Appendix: The Matveev–Larkin parity parameter of a small superconducting grain

1. Model and definitions

Let E_N be the ground-state energy of an isolated grain with N electrons in zero magnetic field. The parity parameter is

Δ_P = E_(2l+1) − (E_(2l) + E_(2l+2))/2.   (1)

A contribution to E_N that is constant or linear in N drops out of (1). A charging energy E_C(N − N_g)², with constants E_C and N_g, would add −E_C to (1); it is removed from all energies. We set ħ = 1 and adopt three premises.

(a) The one-electron levels are doublets of time-reversed states (j,+) and (j,−), with equally spaced energies ε_j = jd. The level j = 0 is the one that holds the last electron of the odd grain in the absence of interaction.

(b) An attraction of constant strength g = λd > 0 acts on pairs in the 2n + 1 levels j = −n, …, n, with n ≥ 1. This window has the half-width ω_c = (n + 1/2)d and is the same for all three electron numbers. Levels outside it are full or empty and add a constant to E_N, so we omit them and put l = n. With electron operators c_(j±) and pair operators b_j = c_(j−)c_(j+), the Hamiltonian is

H = Σ_j ε_j (c†_(j+)c_(j+) + c†_(j−)c_(j−)) − g Σ_(i,j) b†_i b_j,   (2)

where the terms i = j are included.

(c) A singly occupied level is annihilated by both b_j and b†_j. It stays singly occupied, takes no part in pair scattering, and is called blocked. The three ground states are taken to have the same blocked levels as at g = 0: none for even N, and the level j = 0 for odd N.

The bulk gap Δ₀ is defined by the BCS gap equation for a continuum of levels in the same window,

1/λ = ∫ dξ/[2√(ξ² + Δ₀²)] = arsinh(ω_c/Δ₀),   (3)

with the integral taken from −ω_c to ω_c. Equation (3) serves to eliminate λ in favour of Δ₀.

2. Pseudospin form

An unblocked level is empty or holds one pair, so it is a spin 1/2 with S_j⁺ = b†_j, S_j⁻ = b_j and S_j^z = b†_j b_j − 1/2. Let S be the sum of these spins over the unblocked levels. Since Σ_j ε_j = 0, ε_0 = 0 and S⁺S⁻ = S_x² + S_y² + S_z, equation (2) becomes

H = K − gS_z,   K = Σ_j 2ε_j S_j^z − g(S_x² + S_y²).   (4)

The conserved quantity S_z has the values m = −1/2, 0 and +1/2 for N = 2n, 2n + 1 and 2n + 2. The term −gS_z is thus linear in N over these three states and drops out of (1).

A rotation of all spins by π about the x axis, combined with the relabelling j → −j, leaves K unchanged and reverses S_z. The two even states therefore have the same eigenvalue of K, and

Δ_P = K_odd − K_even.   (5)

Here K_even is the lowest eigenvalue of K with all levels present and m = 1/2, and K_odd is the lowest with the level 0 removed and m = 0.

3. Small spacing: the saddle point

For d ≪ Δ₀ we expand in d at fixed λ and ω_c, and hence at fixed Δ₀. The value of S_z is imposed by adding −2μ(S_z − m) to K, with a multiplier μ. In the imaginary-time evolution, the Hubbard–Stratonovich transformation replaces −g(S_x² + S_y²) by

(φ_x² + φ_y²)/g − 2φ_x S_x − 2φ_y S_y,

with a normalised Gaussian integration over two real fields φ_x(τ) and φ_y(τ). In given fields the spins are independent.

Both 1/g and the number of levels are proportional to 1/d, and so is the effective action of the fields. Its expansion about the static saddle point therefore gives the energy as a series K₀ + K₁ + K₂ + …, with terms of order 1/d, 1, d and so on. Removing one level, or changing m by 1/2, alters each term by a fraction of order d at most. To obtain (5) through order d we need the change of K₀ to second order and the change of K₁ to first order. The change of K₂ is of order d².

Take the static field along x, with φ_x = Δ and φ_y = 0. The spin j then has the energies ±w_j, where

w_j = √(ξ_j² + Δ²),   ξ_j = ε_j − μ.

The leading term is the stationary value, with respect to Δ and μ, of

K₀ = Δ²/g − Σ_j w_j + 2·m·μ,   (6)

the sum running over the unblocked levels. Stationarity in Δ gives the gap equation

1/g = Σ_j 1/(2w_j).   (7)

Let F(Δ, μ) = Δ²/g − Σ_j w_j with all 2n + 1 levels in the sum, and replace the sum by 1/d times the integral over the window. By the Euler–Maclaurin and Poisson formulas, the corrections to this replacement are end terms of order d, which we count with K₂, and terms exponentially small in Δ₀/d.

By (3) and the symmetry of the window, F is stationary at Δ = Δ₀, μ = 0; call its value there F₀. Since F is even in μ, the mixed second derivative vanishes at this point. With the help of (7), the other two are

∂²F/∂Δ² = −∂²F/∂μ² = Σ_j Δ₀²/w_j³ = 2κ/d,

where κ = ω_c/√(ω_c² + Δ²), evaluated at Δ = Δ₀. To second order, then,

F = F₀ + (κ/d)[(Δ − Δ₀)² − μ²].   (8)

In the even state m = 1/2, so K₀ = F + μ. This is stationary at Δ = Δ₀ and μ = d/(2κ), with the value

K₀,even = F₀ + d/(4κ).   (9)

In the odd state m = 0, and the term −w_0 is missing from the sum, so K₀ = F + √(Δ² + μ²). Stationarity in μ gives μ = 0, which leaves F₀ + (κ/d)(Δ − Δ₀)² + Δ. This is stationary at

Δ = Δ₀ − d/(2κ),   (10)

with the value

K₀,odd = F₀ + Δ₀ − d/(4κ).   (11)

The displacements of Δ and μ are of order d, so the cubic terms left out of (8) contribute at order d². Subtracting (9) from (11) gives

K₀,odd − K₀,even = Δ₀ − d/(2κ).   (12)

Half of the correction in (12) comes from the shift of μ in the even state. The other half comes from the lowering of Δ by the blocked level in the odd state.

4. Small spacing: Gaussian fluctuations

The term K₁ is of order 1, so its change between the two states could contribute at the same order as the correction in (12). By the symmetry of Section 2, K₁ is even in μ. The shift μ = d/(2κ) thus changes it at order d², and both states may be treated at μ = 0.

The fluctuations δφ_x and δφ_y couple to 2S_j^x and 2S_j^y. Between the two eigenstates of spin j, which are separated by 2w_j, these operators have the squared matrix elements ξ_j²/w_j² and 1. In second-order perturbation theory, a fluctuation of imaginary frequency ω lowers the action by its squared amplitude times the squared matrix element times 2w_j/(4w_j² + ω²). The term that couples δφ_x to δφ_y is odd in ξ_j and cancels between j and −j. The coefficients of |δφ_x|² and |δφ_y|² in the action are therefore

Γ_x = 1/g − Σ_j (2ξ_j²/w_j)/(4w_j² + ω²),
Γ_y = 1/g − Σ_j 2w_j/(4w_j² + ω²).

Each state obeys its own gap equation (7). Inserting it for 1/g gives

Γ_x = (ω² + 4Δ²)R,   Γ_y = ω²R,   R = Σ_j 1/[2w_j(4w_j² + ω²)].   (13)

The normalised Gaussian integral contributes (1/2)ln(g²Γ_xΓ_y) to the action for each frequency. At zero temperature the energy is the integral of this quantity over all real ω with the measure dω/(2π), so that

K₁ = (1/π) ∫₀^∞ ln(λq) dω,   q = d·ω√(ω² + 4Δ²)·R.   (14)

With all levels present, the substitution y = ξ/√(ξ² + Δ²) in the integral for R gives

R·d = ∫₀^κ dy/(4Δ² + ω² − ω²y²),

and hence

q = artanh(tκ),   t = ω/√(ω² + 4Δ²).   (15)

In the odd state q differs from (15) in two ways. First, the term j = 0 is missing from R, which changes q by −td/(2Δ₀). Second, Δ is displaced according to (10). From

∂t/∂Δ = −t(1 − t²)/Δ,   ∂κ/∂Δ = −κ(1 − κ²)/Δ,

this displacement changes q by

[td/(2Δ₀)] (2 − t² − κ²)/(1 − t²κ²).

The sum of the two changes is

δq = [td/(2Δ₀)] (1 − t²)(1 − κ²)/(1 − t²κ²),   (16)

and the change of (14) is δK₁ = (1/π) ∫₀^∞ (δq/q) dω.

The integrand is positive. To bound it from above, we use q ≥ tκ and

(1 − t²)/(1 − t²κ²) = 4Δ₀²/[4Δ₀² + (1 − κ²)ω²].

The integral of the last expression over positive ω is πΔ₀/√(1 − κ²). Therefore

0 < δK₁ ≤ d√(1 − κ²)/(2κ) = Δ₀d/(2ω_c).   (17)

Equations (5) and (12) now give Δ_P = Δ₀ − d/(2κ) + δK₁ through order d. In the weak-coupling limit ω_c/Δ₀ → ∞, the factor κ tends to 1 and δK₁/d tends to zero by (17). The two effects of the blocked level on the fluctuation energy cancel, and to first order in d

Δ_P = Δ₀ − d/2   for d ≪ Δ₀ ≪ ω_c.   (18)

5. Large spacing: equations for the pair energies

Define the harmonic numbers h_k = 1 + 1/2 + … + 1/k, with h_0 = 0, and the quantity

Λ = 1/λ − h_n.   (19)

For the odd state, equation (7) reads 1/λ = Σ_(j≠0) d/(2w_j), and its right side is at most h_n. When Λ > 0, that state has no saddle point with Δ ≠ 0. We therefore treat the fluctuation regime Λ ≫ 1 by constructing the eigenstates of (2) directly, in Richardson's form.

On the unblocked levels, H = Σ_j 2ε_j N_j − gS⁺S⁻ with N_j = b†_j b_j. Introduce

B_α = Σ_j b†_j/(2ε_j − z_α),

with one parameter z_α for each pair. From [b_i, b†_j] = δ_ij(1 − 2N_j) and partial fractions we find

[H, B_α] = z_α B_α + S⁺[1 − g Σ_j (1 − 2N_j)/(2ε_j − z_α)],
[Σ_j N_j/(2ε_j − z_α), B_β] = (B_α − B_β)/(z_α − z_β).

Apply H to the product of all the B_α acting on the state without pairs. Move H to the right with the first commutator, and then the operators N_j with the second. The result is Σ_α z_α times the original state, plus one term for each α in which B_α is replaced by S⁺. The coefficient of that term is

1 − g Σ_j 1/(2ε_j − z_α) + 2g Σ_(β≠α) 1/(z_β − z_α).

The state is an eigenstate, of energy Σ_α z_α, if all these coefficients vanish:

1/g = Σ_j 1/(2ε_j − z_α) − Σ_(β≠α) 2/(z_β − z_α).   (20)

In the basis of pair configurations, the nonzero off-diagonal elements of H equal −g and connect all configurations with the same number of pairs and the same blocked levels. By the Perron–Frobenius theorem the lowest state among them is nondegenerate for every g > 0. It is thus the continuation of the free ground state, for which z_α = 2ε_α and α runs over the doubly filled levels.

Accordingly we write z_α = 2d(α − x_α). Multiplying (20) by 2d and separating the term j = α gives

1/x_α = 2/λ − Σ_(j≠α) 1/(j − α + x_α) + Σ_(β≠α) 2/(β − α + x_α − x_β).   (21)

The energy is that of the free ground state minus 2d Σ_α x_α. The three free energies are equal, because ε_0 = 0. The levels α = −a, with a = 1, …, n, are filled in all three states. We denote their shifts by x_a⁻, x_a° and x_a⁺ for N = 2n, 2n + 1 and 2n + 2. The last state has one more pair, at α = 0, whose shift we call x₀. Equation (1) becomes

Δ_P/d = x₀ + Σ_(a=1..n) (x_a⁺ + x_a⁻ − 2x_a°).   (22)

6. Large spacing: solution

Expanding the denominators of (21) for small shifts gives

1/x_α = D_α + s_α x_α − 2 Σ_(β≠α) (x_α − x_β)/(β − α)² + …,   (23)

where

D_α = 2/λ − Σ_(j empty) 1/(j − α) + Σ_(β filled, β≠α) 1/(β − α),
s_α = Σ_(j unblocked, j≠α) 1/(j − α)².

Here "empty" and "filled" refer to the free ground state. A filled level enters both sums of (21), with the weights −1 and +2, which accounts for its sign in D_α.

For the extra pair at α = 0, the empty levels 1, …, n and the filled levels −n, …, −1 each contribute −h_n. Thus

D₀ = 2Λ,   s₀ = 2σ_n,   σ_n = Σ_(a=1..n) 1/a².   (24)

For the pair at α = −a in the odd state, the sum over empty levels is h_(n+a) − h_a, and the sum over the other filled levels is h_(a−1) − h_(n−a). Its value of D_α is therefore

A_a = 2Λ + (2h_n − h_(n+a) − h_(n−a)) + h_a + h_(a−1).   (25)

In the even states the level 0 also takes part. It is empty for N = 2n, so that D_α = A_a − 1/a, and filled for N = 2n + 2, so that D_α = A_a + 1/a. In both even states s_α exceeds its value in the odd state by 1/a².

The bracket in (25) is non-negative, since the terms of the harmonic series decrease. Also h_a − 1/a = h_(a−1) ≥ 0. Every D_α in the three states is consequently at least 2Λ, and for Λ ≫ 1 the shifts are small, as assumed, with the expansion parameter

u = 1/(2Λ).

The values of D_α for two levels differ by an amount that is independent of Λ and grows at most logarithmically with their separation. Hence x_α − x_β is of order u², and the last sum in (23) converges and affects x_α at order u⁴. The terms left out of (23) enter at that order or higher. One iteration gives

x_α = 1/D_α − s_α/D_α³ + O(u⁴).   (26)

For the extra pair, (24) and (26) yield x₀ = u − 2σ_n u³ + O(u⁴). In the bracket of (22) with index a, the first term of (26) contributes

1/(A_a + 1/a) + 1/(A_a − 1/a) − 2/A_a = 2u³/a² + O(u⁴).

The second term contributes −2u³/a² + O(u⁴), through the excess 1/a² of s_α in each even state. The two contributions cancel at order u³.

It remains to check the sum over a when n is large. At order 1/a, the level 0 enters (21) with opposite signs in the two even states, so this order cancels in each bracket of (22). The brackets fall off as 1/a², up to logarithms, and their sum converges as n → ∞. We obtain

Δ_P = d/(2Λ) − σ_n d/(4Λ³) + O(d/Λ⁴).   (27)

To express Λ through Δ₀, insert (3) in (19):

Λ = arsinh(ω_c/Δ₀) − h_n.   (28)

For d ≫ Δ₀ we have ω_c ≫ Δ₀ as well, and the inverse hyperbolic sine tends to ln(2ω_c/Δ₀). With ω_c = (n + 1/2)d, this gives

Λ = ln(2d/Δ₀) + ln(n + 1/2) − h_n.

The difference ln(n + 1/2) − h_n is bounded and tends to −γ as n → ∞, where γ is Euler's constant. In the same limit σ_n tends to π²/6. For a wide window the cutoff therefore disappears:

Δ_P = [d/(2Λ)] [1 − π²/(12Λ²) + O(1/Λ³)],   Λ = ln(2d/Δ₀) − γ.   (29)

For any n, Λ differs from ln(d/Δ₀) by a bounded amount. To leading order in the inverse logarithm,

Δ_P = d/[2 ln(d/Δ₀)]   for ln(d/Δ₀) ≫ 1.   (30)

7. The minimum

Hold Δ₀ and ω_c ≫ Δ₀ fixed, and increase d = ω_c/(n + 1/2) by lowering n. Let ω_c be large enough for d to reach the range of (30). By (18), Δ_P starts from Δ₀ and falls with the slope −1/2. By (29), its leading term at large spacing has the slope

∂[d/(2Λ)]/∂d = (Λ − 1)/(2Λ²),

which is positive for Λ ≫ 1. There Δ_P also exceeds Δ₀, since d/Δ₀ grows faster than its logarithm.

The parity parameter therefore passes through a minimum, which is smaller than Δ₀, and rises again in the fluctuation regime. The minimum lies between the ranges of the two expansions, where d/Δ₀ is not small and its logarithm is not large. In this sense it occurs at d of order Δ₀.

8. Numerical illustration

We represent a tin grain with d = 30 Δ₀ by the model (2), with an assumed window n = 2, that is, five levels. No other property of tin enters, and the results are those of the model.

The half-width of the window is ω_c = 75 Δ₀. Equations (3) and (28) give λ = 0.1996 and Λ = 3.511. The expansion parameter is u = 0.142, and σ_n = 1.25.

For this window, H can also be diagonalised numerically in the basis of pair configurations. For M pairs, a diagonal element is twice the sum of the energies of the filled levels, minus gM. The element between two configurations that differ by the move of one pair is −g. The matrices for N = 4, 5 and 6 have the dimensions 10, 6 and 10, and their lowest eigenvalues are

E_4 = -6.4663 d,   E_5 = -6.4294 d,   E_6 = -6.6658 d.

They satisfy E_6 − E_4 = −g, as the symmetry of Section 2 requires. Inserted in (1), they give

Δ_P = 0.137 d = 4.10 Δ₀.

The expansions of Section 6 give the following values, each with its relative deviation from this result.

Leading logarithm (30): Δ_P = 4.41 Δ₀, deviation 7.6 %.
First term of (27): Δ_P = 4.27 Δ₀, deviation 4.2 %.
Both terms of (27): Δ_P = 4.06 Δ₀, deviation -1.1 %.

Each line lies closer to the diagonalisation than the one before. For an infinitely wide window at the same ratio d/Δ₀, equation (29) gives Λ = 3.517 and Δ_P = 3.98 Δ₀. Although Λ > 0, so that the gap equation of the odd grain has no solution, the parity parameter of the model grain exceeds the bulk gap, by the factor 4.10 for the five-level window.

The plot below shows Δ_P/d against d/Δ₀ from the diagonalisation and from the three expansions, with the window held at n = 2, so that λ decreases as d/Δ₀ grows. The leading logarithm (30) and the first term of (27) lie above the diagonalisation, while the two terms of (27) together lie below it. All three approach it at large spacing, where the expansion parameter u becomes small.

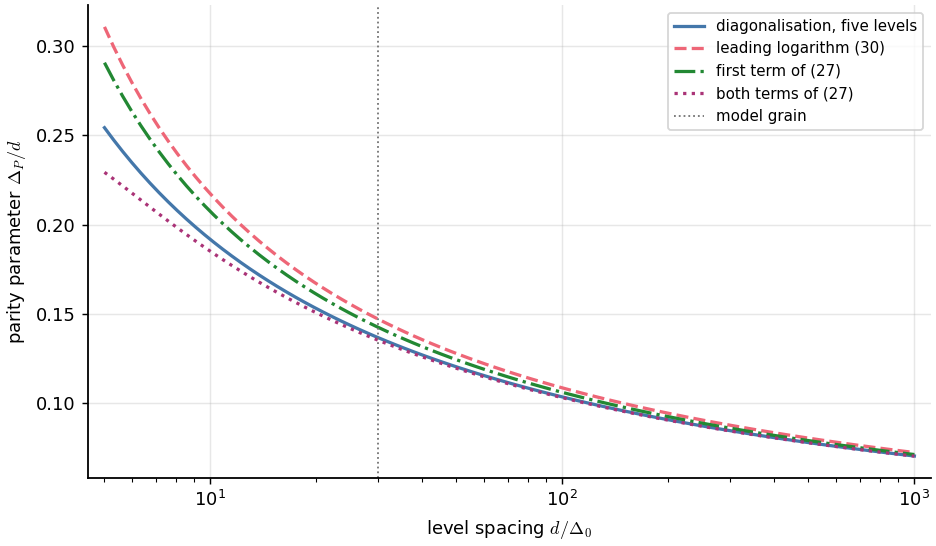

